# Margin notes: how much s wave makes an L edge isotropic?

**Panel (b), left edge, where the curves meet.** A 2p electron leaves here as a pure d wave. Its amplitude towards a neighbour along the light's polarization (θ = 0°) is twice that towards one at 90°, and opposite in sign. The fine structure takes the amplitude squared, out and back, which sets the common starting value.

**Panel (b), black dash-dotted line, right end.** An s wave adds the same amplitude in every direction. With $q$ the ratio of s to d radial matrix elements and $\Delta$ their phase-shift difference, the envelope ratio is

$$\left|\frac{2-qe^{i\Delta}}{1+qe^{i\Delta}}\right|^2 .$$

For $\Delta=0$ the two amplitudes approach each other. Lay a ruler along the right half of this line and extend it beyond the frame, down to the level of the bottom axis, where the ratio is 1. Note that $q$, then check it with $2-q=1+q$.

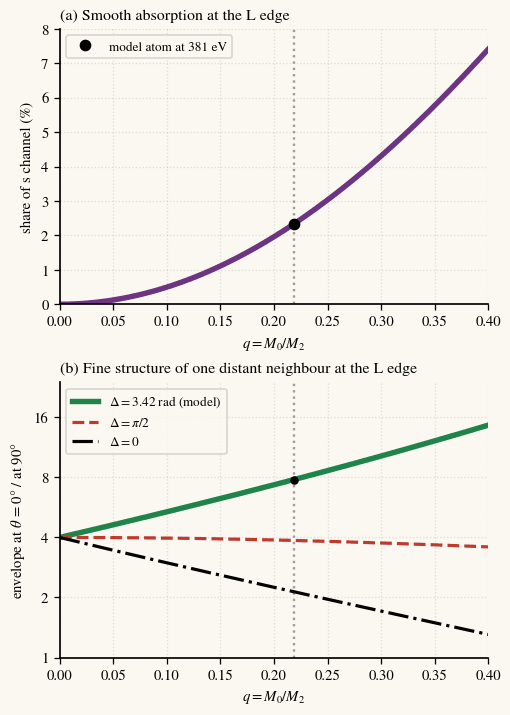

**Panel (a), purple curve, at half the $q$ you found.** The s share of the smooth absorption grows almost as $q^2$, so read it here and multiply by four. The exact share, $q^2/(2+q^2)$, is slightly smaller: one ninth. With eight ninths of the absorption still going into d waves, the fine structure of a distant neighbour, scattering once, has lost all its polarization dependence.

**Panel (b), red dashed line.** That ninth is specific to $\Delta=0$. At $\Delta=\pi/2$ the term linear in $q$ drops out, and the ratio $(4+q^2)/(1+q^2)$ stays above 1 at any $q$.

**Panel (b), black dot on the green line.** This is a screened-Coulomb model atom, no particular element, at 381 eV. Its $\Delta$ lies near $\pi$, so the s wave strengthens the signal along the polarization and weakens it across. Compare the dot's height with the left edge, then look at its share in panel (a).